# How does a slicer's decision delay respond to change?

A clocked sense amplifier slices a serial link at 10 Gb/s. The eye opening is 20 mV, measured between the two inner levels of the differential input, and the decision threshold lies midway. The input difference at the worst-case levels is therefore half the opening, $\Delta V_\text{in}=$ 10 mV in magnitude. Half of each bit period, 50 ps, is allotted to the decision and the other half to reset.

**The question:** if one parameter or condition changes, does the decision take longer or shorter, and by how much? At each stop, write down a sign and a rough size before reading on.

## The model

Two output nodes, each of capacitance $C$, are precharged to the supply. At the clock edge a tail current $I$ starts to flow through the input pair. The premises are:

- The input transistors are saturated and follow $I_D=\tfrac{b}{2}V_\text{ov}^2$, where $V_\text{ov}$ is the gate overdrive. This fixes the convention for $b$.
- In stage 1 the two branch currents discharge the nodes, and the cross-coupled loads are off. Stage 1 ends when the mean node voltage has fallen by the load threshold $V_T$ (a magnitude).
- In stage 2 the cross-coupled devices act with a constant net transconductance $g_m$ from each node to the other. The input pair no longer contributes a difference current.
- The decision is complete when the node difference reaches $V_f$. Noise and offset are absent.

The model circuit has these assumed parameters:

| Parameter | Assumed value |
|---|---|
| Tail current $I$ | 0.4 mA |
| Input-pair factor $b$ | 10 mA/V² |
| Node capacitance $C$ | 10 fF |
| Load threshold $V_T$ | 0.3 V |
| Latch transconductance $g_m$ | 2 mA/V |
| Final difference $V_f$ | 0.4 V |

### Stage 1: from input difference to node difference

**Stop and predict.** Each node is discharged by $I/2$ on average. How long does stage 1 last?

The mean voltage falls at the rate $I/(2C)$, so a fall of $V_T$ takes

$$t_0=\frac{2CV_T}{I}.$$

At balance each input transistor carries $I/2$, so $V_\text{ov}=\sqrt{I/b}$ and its transconductance is $bV_\text{ov}=\sqrt{bI}$. To first order in $\Delta V_\text{in}$, the branch currents differ by

$$\Delta I=\sqrt{bI}\,\Delta V_\text{in}.$$

This difference charges the node difference for a time $t_0$:

$$\Delta V_0=\frac{\Delta I\,t_0}{C}=2V_T\sqrt{\frac{b}{I}}\,\Delta V_\text{in}.$$

Here $\Delta V_\text{in}/V_\text{ov}$ is 0.0500. Solving the square law without the first-order step changes $\Delta V_0$ by less than one part in a thousand.

### Stage 2: regeneration

**Stop and predict.** Each node pulls the other in the opposite direction. Does their difference grow linearly or exponentially?

Let $v$ be the node difference. Any current common to both nodes cancels from its equation, leaving

$$C\frac{dv}{dt}=g_m v,\qquad v=\Delta V_0\,e^{t/\tau},\qquad \tau=\frac{C}{g_m}.$$

The growth is exponential. Solving for the time at which $v=V_f$ and adding stage 1 gives the decision delay:

$$t_d=\frac{2CV_T}{I}+\frac{C}{g_m}\ln\frac{V_f}{\Delta V_0}.$$

For the model circuit:

- $t_0=$ 15 ps and $\tau=$ 5 ps
- $\Delta V_0=$ 30 mV
- the regeneration time is 13.0 ps
- $t_d=$ 28.0 ps, which fits within the allotted half period

Every change below starts from this baseline.

## Change 1: the eye closes to half its opening

The opening falls to 10 mV. All circuit parameters stay fixed.

**Stop and predict.** Does the delay double?

**Reasoning.** The input does not appear in $t_0$. Halving it halves $\Delta V_0$, and regeneration must make up one further factor of two. That costs

$$\delta t_d=\tau\ln 2.$$

The delay rises, but by less than one time constant, since $\ln 2<1$.

**Calculation.** The increase is 3.47 ps, and the new delay is 31.4 ps. This is a rise of 12.4 percent, so the delay does not double.

## Change 2: the tail current doubles at fixed $g_m$

The current rises to 0.8 mA. The latch transconductance is held at its baseline value.

**Stop and predict.** More current discharges the nodes faster. Is there also a cost?

**Reasoning.** Two effects oppose each other. Stage 1 takes half as long, which saves $t_0/2$. But $\Delta V_0$ is proportional to $I^{-1/2}$: the current difference grows as $\sqrt I$, while the time for which it acts shrinks as $1/I$. Regeneration therefore starts from a smaller difference and needs an extra $\tfrac12\tau\ln2$. Altogether,

$$\delta t_d=-\frac{t_0}{2}+\frac{\tau}{2}\ln 2.$$

Because $t_0>\tau\ln2$ in this circuit, the saving wins.

**Calculation.** The saving is 7.50 ps and the cost is 1.73 ps. The delay changes by −5.77 ps, to 22.2 ps.

**Stop and predict.** Could further increases in current eventually slow the decision?

Differentiate the delay at fixed $g_m$:

$$\frac{dt_d}{dI}=\frac{C}{2g_mI^2}\left(I-4g_mV_T\right).$$

The slope is negative below $I=4g_mV_T$ and positive above it. The turning point is a minimum of the delay, at 2.40 mA for this model. The doubled current is still below it.

## Change 3: the current doubles and the latch follows

Now change the condition on $g_m$. Let a cross-coupled pair supply the transconductance, with each transistor carrying $I/2$ and following the same form of square law with factor $b_L$. Then $g_m=\sqrt{b_LI}$. Choose $b_L$ so that the baseline $g_m$ is unchanged.

**Stop and predict.** Compared with change 2, is the gain in speed larger or smaller?

**Reasoning.** Stage 1 and $\Delta V_0$ are the same as in change 2. The time constant is now shorter by a factor $\sqrt2$, so regeneration from the same starting difference takes less time. The gain must be larger.

Write $L=\ln(V_f/\Delta V_0)$ for the baseline logarithm. The new delay is

$$t_d'=\frac{t_0}{2}+\frac{\tau}{\sqrt2}\left(L+\frac12\ln2\right).$$

**Calculation.** The delay becomes 17.9 ps, a change of −10.1 ps from the baseline.

**Stop and predict.** Does the turning point of change 2 survive at higher currents?

With $\tau\propto I^{-1/2}$, the derivative of the regeneration time is

$$\frac{d(\tau L)}{dI}=\frac{\tau}{2I}(1-L),$$

where $\tau$ and $L$ now take their values at the current $I$. The baseline logarithm is 2.59, which exceeds 1, and $L$ rises with $I$. The derivative therefore stays negative at all currents above the baseline. Stage 1 also shortens, so within these premises there is no turning point in that range.

With $g_m$ fixed, the delay passes through a shallow minimum as the tail current rises, whereas with $g_m\propto\sqrt I$ it keeps falling across the plotted range. Both curves show $t_d$ against $I$ from the common baseline upwards, with the eye opening held at 20 mV and $b$, $C$, $V_T$ and $V_f$ at their baseline values. The vertical line marks the turning point for fixed $g_m$, at 2.40 mA.

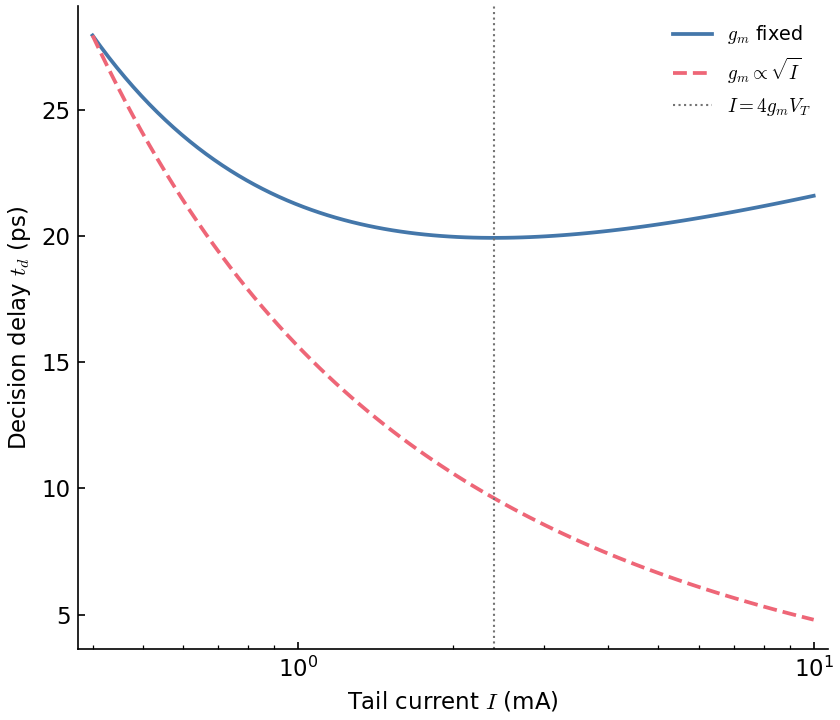

## Change 4: the bit rate doubles

The link now runs at 20 Gb/s with the original eye opening and the original circuit. Half of each bit period remains allotted to the decision.

**Stop and predict.** What happens to the delay, and what happens to the decision?

**Reasoning.** The bit rate does not appear in $t_d$, so the delay is unchanged. The time available is halved. If the delay exceeds the new limit $t_\text{max}$, a larger input must shorten regeneration by the shortfall $t_d-t_\text{max}$. Since the input enters through a logarithm, the eye opening must grow by the factor

$$\frac{E'}{E}=\exp\left(\frac{t_d-t_\text{max}}{\tau}\right).$$

**Calculation.** The limit is 25 ps, so the decision is late by 2.95 ps. The required opening is larger by a factor of 1.80, which makes it 36.1 mV. Stage 1 alone fits within the new limit, which leaves time for regeneration.

## Change 5: the input keeps driving during regeneration

Return to the original bit rate and eye opening. Remove one premise: let the difference current $\Delta I$ continue unchanged through stage 2.

**Stop and predict.** Which way does the delay move? Does the size of this effect depend strongly on the eye opening?

**Reasoning.** The extra current has the same sign as the growing difference, so it shortens the decision. The stage 2 equation becomes

$$C\frac{dv}{dt}=g_m(v+v_s),\qquad v_s=\frac{\Delta I}{g_m}.$$

The sum $v+v_s$ grows exponentially, from $\Delta V_0+v_s$ to $V_f+v_s$. The new regeneration time is

$$t_\text{reg}'=\tau\ln\frac{V_f+v_s}{\Delta V_0+v_s}.$$

From $\Delta V_0=\Delta I\,t_0/C$ it follows that $v_s/\Delta V_0=\tau/t_0$, independent of the input. The time saved is therefore

$$\tau\ln\left(1+\frac{\tau}{t_0}\right)-\tau\ln\left(1+\frac{v_s}{V_f}\right).$$

The first term does not depend on the eye opening. The second does, through $v_s$, and it vanishes as the input tends to zero. The saving is thus bounded by its first term, however small the eye becomes.

**Calculation.** The first term is 1.44 ps and the second is 0.123 ps. The delay falls by 1.31 ps, to 26.6 ps.

## Compare your predictions

| Change from the baseline | New delay (ps) | Change in delay (ps) |
|---|---:|---:|
| Eye opening halved | 31.4 | 3.47 |
| Current doubled, $g_m$ fixed | 22.2 | −5.77 |
| Current doubled, $g_m\propto\sqrt I$ | 17.9 | −10.1 |
| Bit rate doubled | 28.0 | 0 |
| Input drive continues in stage 2 | 26.6 | −1.31 |

The changes in delay follow from the answers to three questions: how long does stage 1 last, how large a difference does it hand to regeneration, and how fast does that difference grow in stage 2? The input affects the second answer alone in the two-stage formula. The tail current affects the first two, and also the third if $g_m$ follows it, so its net effect depends on their balance. Input drive that continues through stage 2 changes the third answer alone.